\section{Random-deposition coverage and roughness}

Consider a substrate of $M$ equivalent sites, exposed to $n$ identical deposition cycles. In each cycle a site gains one layer unit of height $d$ with probability $p$, and gains nothing with probability $q=1-p$. Self-limitation enters as the bound of one unit per site and cycle. The outcomes are independent between sites and between cycles, and $p$ does not depend on the local height. For ZnS growth a cycle is a zinc pulse followed by a sulfur pulse, and the layer unit is one Zn--S double layer. Near-full-monolayer growth means $q\ll 1$.

\subsection{Coverage, thickness and roughness}

Let $b_i=1$ if a site gains a unit in cycle $i$, and $b_i=0$ otherwise. The site height is $h=kd$ with $k=\sum_{i=1}^{n} b_i$, so $k$ has the binomial distribution
\begin{equation}
P(k)=\binom{n}{k}p^k q^{\,n-k}.
\label{eq:binomial}
\end{equation}
The expected bare fraction $\theta_0$ is $P(0)$. Since $b_i^2=b_i$, each cycle contributes the mean $p$ and the variance $p-p^2=pq$, and variances of independent terms add. With $H$ the mean thickness and $w$ the standard deviation of $h$,
\begin{equation}
\theta_0=q^n,\qquad H=npd,\qquad w=d\sqrt{npq}.
\label{eq:main}
\end{equation}

The rms roughness of one finite area is measured from the mean height $\bar h$ of that area,
\begin{equation}
W^2=\frac1M\sum_{i=1}^{M}(h_i-\bar h)^2 .
\end{equation}
The variance of $\bar h$ about $H$ is $w^2/M$. Subtracting it from the variance of a single site gives
\begin{equation}
\langle W^2\rangle=w^2\left(1-\frac1M\right),\qquad
\sqrt{\langle W^2\rangle}=w\left(1-\frac{1}{2M}+\dots\right).
\label{eq:finite}
\end{equation}
Thus $w$ is the rms roughness in the limit of large $M$. For $M=1$ the roughness $W$ vanishes, because a single site defines its own mean.

\subsection{Dimensional analysis}

The premises contain one length, $d$, and no time. Hence $w/d$ and $\theta_0$ are functions of the pure numbers $n$ and $p$. If the thickness is held fixed instead of the cycle number, $n=H/(pd)$ turns Eq.~\eqref{eq:main} into
\begin{equation}
w^2=q\,d\,H,\qquad \frac{w}{H}=\sqrt{\frac{q\,d}{H}},\qquad
\theta_0=q^{H/(pd)} .
\label{eq:fixedH}
\end{equation}
The roughness is the geometric mean of $d$ and $H$, multiplied by $\sqrt q$. The first relation also yields the miss probability from three lengths, $q=w^2/(dH)$.

The role of $d$ depends on what is held fixed. Doubling $d$ at fixed $n$ and $p$ doubles $w$ and leaves $\theta_0$ unchanged. Doubling it at fixed $H$ and $p$ multiplies $w$ by $\sqrt2$ and replaces $\theta_0$ by its square root, because half as many cycles are used. For $d\to0$ at fixed $H$ and $p$, the roughness vanishes as $\sqrt d$ and the bare fraction vanishes exponentially in $1/d$.

\subsection{The near-full-monolayer regime, $q\to0$}

Expanding $\sqrt{1-q}$ in Eq.~\eqref{eq:main} gives
\begin{equation}
w=d\sqrt{nq}\left(1-\frac q2+O(q^2)\right).
\label{eq:wq}
\end{equation}
The relative correction does not depend on $n$. The bare fraction $q^n$ is already a pure power. Halving $q$ at fixed $n$ therefore multiplies $\theta_0$ by $2^{-n}$, but multiplies the leading form of $w$ by $1/\sqrt2$. 

The shape of the surface follows from the number of misses $m=n-k$, whose mean is $\lambda=nq$. The fraction of sites at full height $nd$ is
\begin{equation}
F=(1-q)^n=e^{n\ln(1-q)}
=e^{-\lambda}\left(1-\frac{\lambda q}{2}+\dots\right),
\label{eq:full}
\end{equation}
where the expansion holds for $q\to0$ at fixed $\lambda$. In this limit $m$ becomes Poisson distributed. Two regimes meet at $\lambda=1$:

\begin{itemize}
\item For $\lambda\ll1$, Eq.~\eqref{eq:full} gives $F=1-\lambda+\dots$. The surface is a terrace at height $nd$ with pits one unit deep, which occupy the area fraction $\lambda$ to leading order. Their variance, $d^2\lambda$, reproduces Eq.~\eqref{eq:wq}.
\item For $\lambda\gg1$, the full-height fraction is exponentially small, and the heights spread over a number of levels of order $\sqrt\lambda$.
\end{itemize}

The Poisson law must not be carried to the far tail $m=n$, where the bare sites lie. There it gives $e^{-nq}(nq)^n/n!$ in place of $q^n$. The ratio of the two tends to $n^n/n!$ as $q\to0$ at fixed $n$, which for $n=5$ is an overestimate by a factor of 26.0.

The asymmetry of the height distribution is measured by the skewness. The third central moment of one $b_i$ is $pq(q-p)$, and third central moments of independent terms add, so
\begin{equation}
\gamma=\frac{q-p}{\sqrt{npq}}
=-\frac{1}{\sqrt{\lambda}}\left(1-\frac{3q}{2}+O(q^2)\right).
\label{eq:skew}
\end{equation}
For $\lambda\ll1$ the negative sign expresses a surface with pits below a dominant level. For $p>1/2$, $|\gamma|$ falls to one at
\begin{equation}
n_\gamma=\frac{(1-2q)^2}{pq}.
\label{eq:ngamma}
\end{equation}
At fixed $0<p<1$ and $n\to\infty$ the skewness vanishes as $n^{-1/2}$, and by the central limit theorem $(h-H)/w$ becomes Gaussian.

\subsection{The sparse and intermediate regimes}

For $p\to0$ the mean number of units per site, $\mu=np$, takes over the role of $\lambda$. At fixed $\mu$,
\begin{equation}
\theta_0=e^{-\mu}\left(1-\frac{\mu p}{2}+\dots\right),\qquad
w=d\sqrt{\mu}\left(1-\frac p2+\dots\right).
\label{eq:sparse}
\end{equation}
For $\mu\ll1$ the covered fraction grows linearly, $1-\theta_0=\mu+\dots$. For $\mu\gg1$ the bare fraction decays exponentially. The crossover $\mu=1$ is also the point at which, to leading order, $H$, $w$ and $d$ coincide.

Between the extremes, set $p=1/2+\delta$. Then $pq=1/4-\delta^2$ and
\begin{equation}
w=\frac{d\sqrt n}{2}\sqrt{1-4\delta^2}
=\frac{d\sqrt n}{2}\left(1-2\delta^2+\dots\right).
\label{eq:half}
\end{equation}
At fixed $n$ the roughness is largest at $p=1/2$ and is unchanged when $p$ and $q$ are exchanged. The bare fraction lacks this symmetry. At fixed thickness the maximum disappears: by Eq.~\eqref{eq:fixedH}, $w$ decreases monotonically as $p$ rises.

In the cycle number, the law $w\propto n^{1/2}$ holds from the first cycle on at fixed $p$, without corrections. The relative roughness is $w/H=\sqrt{q/(np)}$, which equals one at $n=q/p$. For $p>1/2$ this value lies below one cycle, so $w<H$ from the first cycle on.

\subsection{Closure of a finite area}

The expected number of bare sites is $x=Mq^n$. All sites are covered with probability
\begin{equation}
C=(1-q^n)^M=\exp\left[M\ln\left(1-\frac xM\right)\right]
=\exp\left(-x-\frac{x^2}{2M}-\dots\right).
\label{eq:closure}
\end{equation}
The crossover between an area with bare sites and a closed film lies at $x=1$, where $C\to1/e$ for large $M$. Treating $n$ as a continuous variable gives
\begin{equation}
n_{\mathrm c}=\frac{\ln M}{\ln(1/q)} .
\label{eq:nc}
\end{equation}
The area enters through its logarithm. One further cycle multiplies $x$ by $q$, so the transition becomes sharper as $q$ falls. In the sparse limit, $\ln(1/q)=p+p^2/2+\dots$ gives
\begin{equation}
n_{\mathrm c}=\frac{\ln M}{p}\left(1-\frac p2+\dots\right).
\end{equation}

A second crossover is the cycle number at which the roughness reaches one layer unit. From $w=d$,
\begin{equation}
n_{\mathrm w}=\frac{1}{pq}.
\label{eq:nw}
\end{equation}
For $q\to0$ at fixed $M$ the ratio $n_{\mathrm c}/n_{\mathrm w}=pq\ln M/\ln(1/q)$ tends to zero: the film closes long before its roughness reaches $d$. For $p\to0$ the ratio tends to $\ln M$, and for $\ln M>1$ the order is reversed.

The two orders are separated by a single value $q_\times$. It is a zero of
\begin{equation}
f(q)=q(1-q)\ln M+\ln q .
\label{eq:qx}
\end{equation}
This function starts at $-\infty$ for $q\to0$ and vanishes at $q=1$. The condition $f'(q)=0$ reads $2q^2\ln M-q\ln M-1=0$ and has one positive root, which lies below one if $\ln M>1$. Hence $f$ rises to a positive maximum and then falls to zero at $q=1$, so it has one zero inside the interval. Closure comes first for $q<q_\times$.

\subsection{Numbers for a model ZnS film}

Take a model film with an assumed layer height $d=0.3$ nm, an assumed site density of 7 nm$^{-2}$ and an assumed probability $p=0.95$. The area is a square of side 1000 nm. Table~\ref{tab:growth} follows from Eqs.~\eqref{eq:main}, \eqref{eq:full} and \eqref{eq:skew}. All values are those of the model.

\begin{table}[h]
\centering
\caption{Growth of the model film at $p=0.95$.}
\label{tab:growth}
\begin{tabular}{rrrrrr}
\hline
$n$ & $H$ (nm) & $w$ (nm) & $-\log_{10}\theta_0$ & $F$ & $\gamma$\\
\hline
1 & 0.285 & 0.0654 & 1.30 & 0.95 & −4.13\\
5 & 1.43 & 0.146 & 6.51 & 0.774 & −1.85\\
20 & 5.70 & 0.292 & 26.0 & 0.358 & −0.923\\
100 & 28.5 & 0.654 & 130 & 0.00592 & −0.413\\
\hline
\end{tabular}
\end{table}

After 100 cycles the leading form $d\sqrt{nq}$ gives 0.671 nm, and the factor $1-q/2$ brings it to 0.654 nm, against 0.654 nm from the full expression.

Table~\ref{tab:cross} compares the crossovers with those for a second assumed probability, $p=0.99$.

\begin{table}[h]
\centering
\caption{Crossover cycle numbers of the model film, as continuous variables.}
\label{tab:cross}
\begin{tabular}{lrr}
\hline
Crossover & $p=0.95$ & $p=0.99$\\
\hline
closure of the area, $n_{\mathrm c}$ & 5.26 & 3.42\\
skewness $\gamma=-1$, $n_\gamma$ & 17.1 & 97.0\\
roughness $w=d$, $n_{\mathrm w}$ & 21.1 & 101\\
\hline
\end{tabular}
\end{table}

At $p=0.95$ the closure crossover lies between cycles 5 and 6. The probability that the whole square is covered rises from 0.112 after cycle 5 to 0.896 after cycle 6. The orders of closure and roughening interchange at $q_\times=0.144$, that is at $p=0.856$, so both films close before $w$ reaches $d$.

The miss probability $q$ is varied in the figure, which shows the crossover cycle numbers $n_{\mathrm c}$ and $n_{\mathrm w}$ for the same square of side 1000 nm with 7 sites per nm$^2$. Towards small $q$ the closure number falls slowly while the roughness number rises steeply, so the gap between them widens. The curves cross at $q_\times$, and to the right of it the roughness reaches $d$ before the area closes.

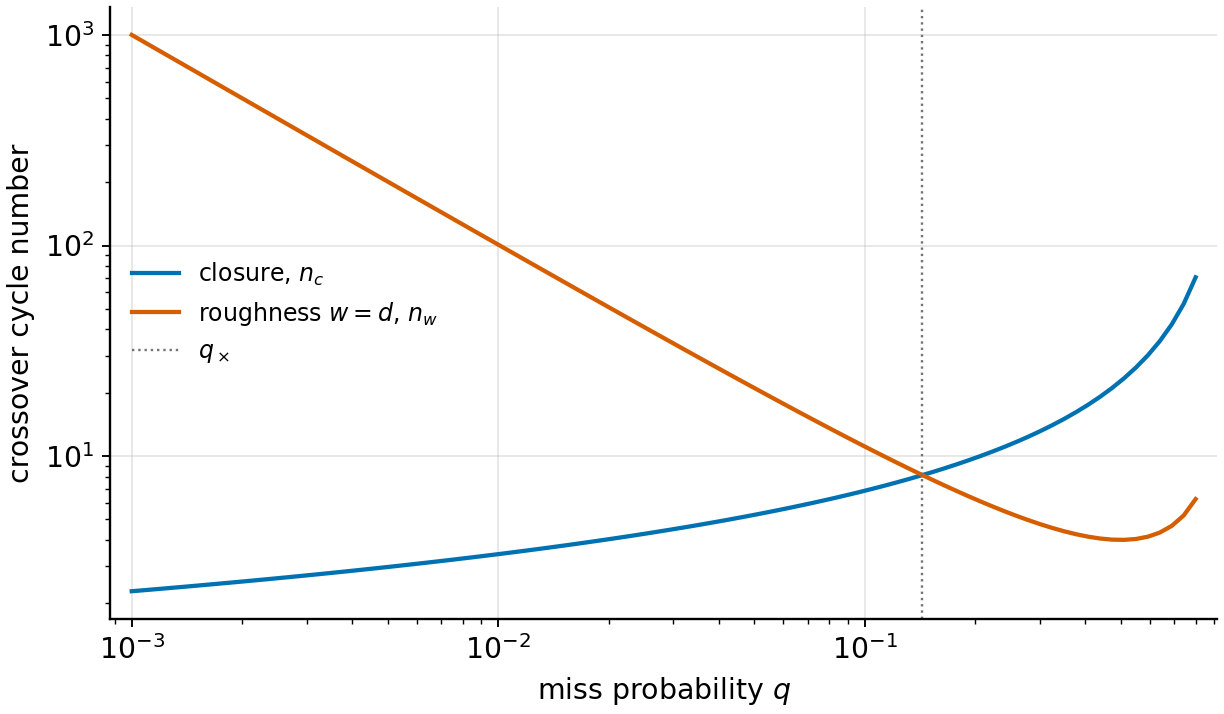

After 100 cycles the roughness exceeds one layer unit at $p=0.95$, whereas at $p=0.99$ it is 0.298 nm and still below $d$. Raising $p$ between these values lowers the closure cycle number by a factor of 1.54, but delays the roughness crossover by a factor of 4.80. The difference reflects the scaling forms: $n_{\mathrm c}$ depends on $q$ through a logarithm, while $n_{\mathrm w}$ varies as $1/q$ to leading order.